\section*{Premises and conventions}

I want the ideal thermal resistivity $W_i$ of a metal, that is, the reciprocal of its electronic thermal conductivity when phonons are the sole scatterers. I fix the model as follows.

\begin{itemize}
\item The electrons are free, with energy $\varepsilon=\hbar^2k^2/2m$, velocity $\mathbf v=\hbar\mathbf k/m$, charge $-e$ (so $e>0$) and density $n$. There are $N_a$ conduction electrons per atom. I write $\eta=\varepsilon-\mu$ and define $k_F$ by $\hbar^2k_F^2/2m=\mu$.
\item The phonons form one longitudinal Debye branch, $\omega=sq$ for $q\le q_D$, with $k_B\theta=\hbar s q_D$. They stay in equilibrium at the local temperature $T$, with occupation $N_q=1/(e^{z}-1)$, where $z=\hbar\omega/k_BT$.
\item Scattering is normal and conserves spin: an electron goes from $\mathbf k$ to $\mathbf k'=\mathbf k+\mathbf q$ by absorbing a phonon $\mathbf q$, or back by emitting it. In volume $V$ the squared matrix element is $\Gamma q/V$, with constant $\Gamma$, multiplied by $N_q$ for absorption and $N_q+1$ for emission.
\item I take the degenerate limit $k_B\theta/\mu\to0$ at fixed $T/\theta$ and $N_a$. I also require $q_D<2k_F$.
\end{itemize}

In this limit $k_F^3=3\pi^2n$. The Debye sphere holds one longitudinal mode per atom, so $q_D^3=6\pi^2n/N_a$. Hence
\begin{equation}
\left(\frac{k_F}{q_D}\right)^2=\left(\frac{N_a}{2}\right)^{2/3},
\label{ratio}
\end{equation}
and the requirement $q_D<2k_F$ means $N_a>1/4$.

I shall need the integrals
\begin{equation}
J_p(X)=\int_0^X\frac{z^p\,dz}{(e^z-1)(1-e^{-z})},
\label{J}
\end{equation}
and the Lorenz number $L_0=\pi^2k_B^2/3e^2$.

\section*{The linearised Boltzmann equation}

I write the distribution as $f=f_0-\Phi\,\partial f_0/\partial\varepsilon$, with $f_0$ the local Fermi function. To first order this shifts the exponent of the Fermi function by $-\Phi/k_BT$, so $f/(1-f)=e^{\Phi/k_BT}f_0/(1-f_0)$.

Let $P_{\mathbf k\mathbf k'}$ be the equilibrium rate of transitions from $\mathbf k$ to $\mathbf k'$, occupation factors included. Detailed balance makes it symmetric. The shifted occupations then give, to first order, a net outward rate $P_{\mathbf k\mathbf k'}(\Phi_{\mathbf k}-\Phi_{\mathbf k'})/k_BT$. The collision term is therefore $-\mathcal L\Phi$, with
\begin{equation}
(\mathcal L\Phi)_{\mathbf k}=\frac1{k_BT}\sum_{\mathbf k'}P_{\mathbf k\mathbf k'}(\Phi_{\mathbf k}-\Phi_{\mathbf k'}).
\label{L}
\end{equation}

I let the temperature gradient and the electric field $E$ point along $x$. The drift terms, evaluated with $f_0$, must equal $-\mathcal L\Phi$. Since $f_0$ depends on $\eta/k_BT$, this reads
\begin{equation}
\mathcal L\Phi=\left(-\frac{\partial f_0}{\partial\varepsilon}\right)v_x
\left[-\frac{\eta}{T}\frac{dT}{dx}-\mathcal E\right],\qquad
\mathcal E=eE+\frac{d\mu}{dx}.
\label{BE}
\end{equation}

The electron number current and the heat current carried by $\Phi$ are
\begin{equation}
J[\Phi]=\frac2V\sum_{\mathbf k}v_x\Phi\left(-\frac{\partial f_0}{\partial\varepsilon}\right),\qquad
U[\Phi]=\frac2V\sum_{\mathbf k}\eta v_x\Phi\left(-\frac{\partial f_0}{\partial\varepsilon}\right),
\label{currents}
\end{equation}
where the factor 2 counts spin.

\section*{The variational bounds}

I define a bilinear form and symmetrise it by exchanging $\mathbf k$ and $\mathbf k'$:
\begin{equation}
[\Psi,\Phi]=\frac2V\sum_{\mathbf k}\Psi\,\mathcal L\Phi
=\frac1{Vk_BT}\sum_{\mathbf k\mathbf k'}P_{\mathbf k\mathbf k'}
(\Psi_{\mathbf k}-\Psi_{\mathbf k'})(\Phi_{\mathbf k}-\Phi_{\mathbf k'}).
\label{form}
\end{equation}
It is symmetric, and $[\Phi,\Phi]\ge0$. The Cauchy--Schwarz inequality therefore applies.

Thermal conductivity is defined at zero electric current. Let $\Phi$ solve \eqref{BE} with $J[\Phi]=0$, so that $U[\Phi]=-\kappa\,dT/dx$. For any trial function $\Psi$ with $J[\Psi]=0$, equation \eqref{BE} gives
\begin{equation}
[\Psi,\Phi]=-\frac{U[\Psi]}{T}\frac{dT}{dx},\qquad
[\Phi,\Phi]=\frac{\kappa}{T}\left(\frac{dT}{dx}\right)^2.
\end{equation}
I insert both in $[\Psi,\Phi]^2\le[\Psi,\Psi][\Phi,\Phi]$ and cancel the squared gradient. With $W_i=1/\kappa$,
\begin{equation}
W_i\le\frac{T[\Psi,\Psi]}{U[\Psi]^2}.
\label{Wbound}
\end{equation}
The choice $\Psi=\Phi$ gives equality.

For the electrical resistivity $\rho_i$ I set both gradients to zero. The charge current is $-eJ$, so $[\Phi,\Phi]=-eEJ[\Phi]=\rho_ie^2J[\Phi]^2$. The same inequality yields
\begin{equation}
\rho_i\le\frac{[\Psi,\Psi]}{e^2J[\Psi]^2}.
\label{rbound}
\end{equation}

The lowest variational solution takes a single trial function in each case and uses the right-hand side as the estimate. From here on, $\rho_i$ and $W_i$ denote these estimates.

\section*{Trial functions and their currents}

For $\rho_i$ I choose $\Psi=k_x$. For $W_i$ I choose $\Psi=(\eta-\delta)k_x$, with the constant $\delta$ set by $J[\Psi]=0$.

After averaging over directions, $v_xk_x$ becomes $2\varepsilon/3\hbar$, and the density of states is proportional to $\varepsilon^{1/2}$. The condition on $\delta$ is thus
\begin{equation}
\int d\varepsilon\left(-\frac{\partial f_0}{\partial\varepsilon}\right)\varepsilon^{3/2}(\eta-\delta)=0.
\end{equation}
The Sommerfeld expansion gives, to leading order,
\begin{equation}
\delta=\frac{\pi^2}{2}\frac{(k_BT)^2}{\mu}.
\label{delta}
\end{equation}
So $\delta/k_BT\to0$ in the degenerate limit, and I drop $\delta$ from the heat current and the scattering integral.

At the Fermi level the density of states per volume is $3n/2\mu$. Multiplying by $2\mu/3\hbar$ gives $n/\hbar$. With $\int d\varepsilon(-\partial f_0/\partial\varepsilon)\eta^2=\pi^2(k_BT)^2/3$, the currents are
\begin{equation}
J[k_x]=\frac n\hbar,\qquad
U[\eta k_x]=\frac{\pi^2}{3}(k_BT)^2\frac n\hbar.
\label{normal}
\end{equation}

\section*{Reducing the scattering integral}

Each absorption $\mathbf k\to\mathbf k'$ has an equally frequent reverse emission in equilibrium. The double sum in \eqref{form} is therefore twice the sum over absorptions:
\begin{equation}
[\Psi,\Psi]=\frac{2}{Vk_BT}\sum_{\mathbf k\mathbf q}\frac{2\pi}{\hbar}\frac{\Gamma q}{V}N_q
f_0(\varepsilon)\,[1-f_0(\varepsilon')]\,
\delta(\varepsilon'-\varepsilon-\hbar\omega)\,(\Psi_{\mathbf k'}-\Psi_{\mathbf k})^2,
\label{absorb}
\end{equation}
with $\varepsilon'=\varepsilon_{\mathbf k+\mathbf q}$.

Let $c$ be the cosine of the angle between $\mathbf k$ and $\mathbf q$. Then $\varepsilon'-\varepsilon=\hbar^2(2kqc+q^2)/2m$, and the delta function requires
\begin{equation}
c=-\frac{q}{2k}+\frac{ms}{\hbar k}.
\end{equation}
At $k=k_F$ the last term equals $(k_B\theta/2\mu)(k_F/q_D)$, which tends to zero. Since $q\le q_D<2k_F$, the root lies between $-1$ and $1$. Integrating the delta function over $c$ gives $m/\hbar^2kq$, so
\begin{equation}
\sum_{\mathbf k}\delta(\varepsilon'-\varepsilon-\hbar\omega)\cdots
\longrightarrow\frac{V}{4\pi^2}\frac{m^2}{\hbar^4q}\int d\varepsilon\cdots ,
\label{ksum}
\end{equation}
where I used $k\,dk=m\,d\varepsilon/\hbar^2$.

The model is isotropic, so $k_x$, $k_y$ and $k_z$ give equal results. I replace the squared difference of $x$ components by one third of the squared difference of vectors. For $\Psi=k_x$ this is $q^2/3$.

For $\Psi=\eta k_x$ I need $|\eta'\mathbf k'-\eta\mathbf k|^2$, with $\eta'=\eta+\hbar\omega$. From $2\mathbf k\cdot\mathbf k'=k^2+k'^2-q^2$ and $k^2=k_F^2(1+\eta/\mu)$ I find
\begin{equation}
|\eta'\mathbf k'-\eta\mathbf k|^2
=\eta\eta' q^2+(\hbar\omega)^2k_F^2\left(1+\frac{\eta+\eta'}{\mu}\right).
\label{split}
\end{equation}
The Fermi factors confine $\eta$ and $\eta'$ to energies of order $k_BT$ and $\hbar\omega$, so the correction in $1/\mu$ vanishes in the limit.

The second term in \eqref{split} is the contribution of vertical processes: it survives when $\mathbf k$ keeps its direction and the electron merely changes energy by $\hbar\omega$. The first term carries the change of wave vector.

\section*{The two energy integrals}

With $x=\eta/k_BT$ and $F(x)=1/(e^x+1)$, the Fermi functions satisfy
\begin{equation}
F(x)[1-F(x+z)]=\frac{F(x)-F(x+z)}{1-e^{-z}}.
\label{Fident}
\end{equation}
In the degenerate limit the lower end of the $x$ integral tends to $-\infty$. The integral of $F(x)-F(x+z)$ over all $x$ is $z$, hence
\begin{equation}
I_0=\int_{-\infty}^{\infty}dx\,F(x)[1-F(x+z)]=\frac{z}{1-e^{-z}}.
\label{I0}
\end{equation}

The first term of \eqref{split} requires the same integral with weight $x(x+z)$. I put $y=x+z/2$, so that $x(x+z)=y^2-z^2/4$. The difference of Fermi functions becomes
\begin{equation}
F(y-z/2)-F(y+z/2)=\int_{-z/2}^{z/2}du\,[-F'(y+u)].
\end{equation}
Since $-F'$ is even, has unit area and has second moment $\pi^2/3$, the integral of $y^2[-F'(y+u)]$ over $y$ is $\pi^2/3+u^2$. Integrating over $u$ gives $\pi^2z/3+z^3/12$. Subtracting $z^3/4$ leaves
\begin{equation}
I_2=\int_{-\infty}^{\infty}dx\,x(x+z)F(x)[1-F(x+z)]
=\frac{z}{1-e^{-z}}\left(\frac{\pi^2}{3}-\frac{z^2}{6}\right).
\label{I2}
\end{equation}

The bracket is negative for $z^2>2\pi^2$. Such an absorption can carry an electron from below the Fermi level to above it, so that $\eta\eta'<0$. The first term of \eqref{split} is then negative.

\section*{Electrical resistivity}

I insert \eqref{ksum}, \eqref{I0} and $q^2/3$ in \eqref{absorb}. The phonon sum is $V/2\pi^2$ times $\int q^2dq$. All volumes cancel, and so does $k_BT$:
\begin{equation}
[k_x,k_x]=\frac{\Gamma m^2}{6\pi^3\hbar^5}\int_0^{q_D}dq\,
\frac{q^4z}{(e^z-1)(1-e^{-z})}.
\end{equation}
With $q=q_D(T/\theta)z$ the integral becomes $q_D^5(T/\theta)^5J_5(\theta/T)$. Equations \eqref{rbound} and \eqref{normal} then give
\begin{equation}
\rho_i=A\left(\frac T\theta\right)^5J_5\!\left(\frac\theta T\right),\qquad
A=\frac{\Gamma m^2q_D^5}{6\pi^3\hbar^3n^2e^2}.
\label{rho}
\end{equation}

\section*{Thermal resistivity}

For $\Psi=\eta k_x$ the factor $q^2I_0$ is replaced by $(k_BT)^2(q^2I_2+k_F^2z^2I_0)$. I take out the factor $\pi^2(k_BT)^2/3$:
\begin{equation}
q^2I_2+k_F^2z^2I_0
=\frac{\pi^2}{3}q^2I_0
\left[1-\frac{z^2}{2\pi^2}+\frac{3}{\pi^2}\frac{k_F^2z^2}{q^2}\right].
\end{equation}
In the last term $z/q=\theta/(Tq_D)$, independent of $z$. That term therefore multiplies $J_5$, while the term in $z^2$ raises the index of the integral from 5 to 7. Thus
\begin{equation}
[\eta k_x,\eta k_x]=\frac{\pi^2}{3}(k_BT)^2
\frac{\Gamma m^2q_D^5}{6\pi^3\hbar^5}\left(\frac T\theta\right)^5B,
\end{equation}
where, with all $J_p$ taken at $\theta/T$,
\begin{equation}
B=\left[1+\frac3{\pi^2}\left(\frac{k_F}{q_D}\right)^2
\left(\frac\theta T\right)^2\right]J_5-\frac{J_7}{2\pi^2}.
\label{B}
\end{equation}
I divide by $U^2$ from \eqref{normal} and multiply by $T$, as \eqref{Wbound} prescribes. One factor $\pi^2(k_BT)^2/3$ remains in the denominator. It equals $e^2L_0T^2$, so
\begin{equation}
\boxed{W_i=\frac{A}{L_0T}\left(\frac T\theta\right)^5
\left\{\left[1+\frac3{\pi^2}\left(\frac{k_F}{q_D}\right)^2
\left(\frac\theta T\right)^2\right]J_5-\frac{J_7}{2\pi^2}\right\}}
\label{Wilson}
\end{equation}
This is the Wilson formula. Comparing it with \eqref{rho} gives the Lorenz ratio
\begin{equation}
\frac{L}{L_0}=\frac{\rho_i}{L_0TW_i}=\frac{J_5}{B}.
\label{Lorenz}
\end{equation}

\section*{High and low temperatures}

For small $z$ the denominator in \eqref{J} equals $4\sinh^2(z/2)$, whose reciprocal is $1/z^2-1/12+O(z^2)$. With $X=\theta/T$ this gives $J_5=X^4/4-X^6/72+O(X^8)$ and $J_7=X^6/6+O(X^8)$. The high-temperature limit is
\begin{equation}
W_\infty=\frac{A}{4L_0\theta},
\label{Winf}
\end{equation}
and at every temperature
\begin{equation}
\frac{W_i}{W_\infty}=4\left(\frac T\theta\right)^4B.
\label{reduced}
\end{equation}
The first correction to the high-temperature limit follows from the same series:
\begin{equation}
\frac{W_i}{W_\infty}=1+
\left[\frac3{\pi^2}\left(\frac{N_a}{2}\right)^{2/3}-\frac1{18}-\frac1{3\pi^2}\right]
\left(\frac\theta T\right)^2+O\!\left(\frac{\theta^4}{T^4}\right).
\label{high}
\end{equation}

For $T\to0$ I extend the integrals to infinity. Integration by parts gives
\begin{equation}
J_5(\infty)=5\int_0^\infty\frac{z^4dz}{e^z-1}=5!\,\zeta(5),
\end{equation}
which is 124.4. $J_7(\infty)$ is finite too, so the term with $(\theta/T)^2$, due to vertical processes, dominates $B$. With \eqref{ratio},
\begin{equation}
\frac{W_i}{W_\infty}\to\frac{12}{\pi^2}\,5!\,\zeta(5)
\left(\frac{N_a}{2}\right)^{2/3}\left(\frac T\theta\right)^2
=95.3\,N_a^{2/3}\left(\frac T\theta\right)^2.
\label{low}
\end{equation}

For $N_a=1$ the square bracket in \eqref{high} is 0.102, a positive number. The estimate \eqref{Wilson} then approaches $W_\infty$ from above on heating, and it vanishes as $T\to0$. Being continuous, it has a maximum above $W_\infty$ at some finite temperature.

The maximum rises well above the high-temperature limit, and it is higher for larger $N_a$. The curves show $W_i/W_\infty$ from \eqref{reduced} against $T/\theta$, with $N_a$ held at 1, 2 and 3.

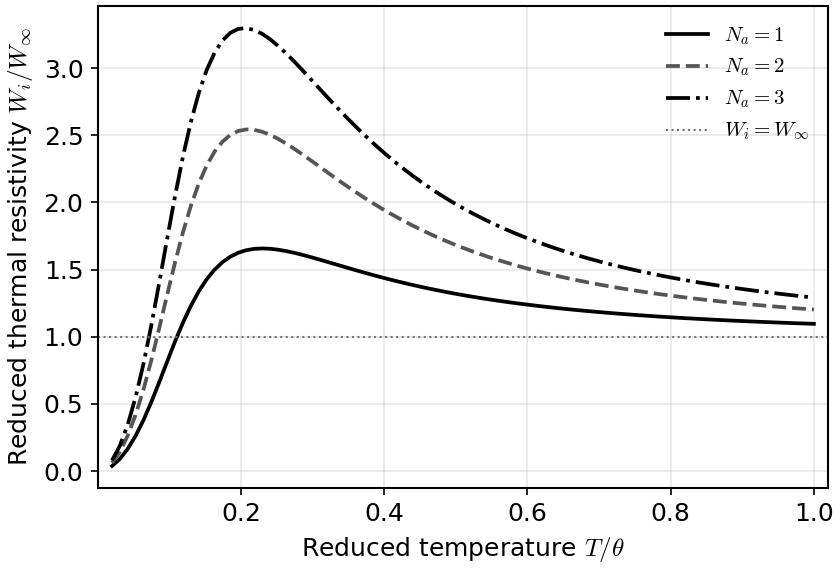

\section*{Illustration: a sodium model at low temperature}

I take sodium with $\theta=158$ K at $T=8$ K. The model has an assumed $N_a=1$ and an assumed high-temperature ideal conductivity $1/W_\infty=150$ W/(m K). The absolute conductivity found below belongs to this model.

The argument of the integrals is $\theta/T=19.75$, which gives $J_5=124.4$ and $J_7=5077$. In \eqref{B} the vertical term contributes 9293. The other two terms together contribute −132.8, a negative amount, as the sign change in \eqref{I2} permits. Their sum is $B=9160$.

Equation \eqref{reduced} now gives $W_i/W_\infty=0.241$. The low-temperature law \eqref{low} gives 0.244, which is larger by 1.5 percent. From \eqref{Lorenz}, the Lorenz ratio is $L/L_0=0.0136$. The ideal thermal conductivity of the model is $\kappa=1/W_i=623$ W/(m K).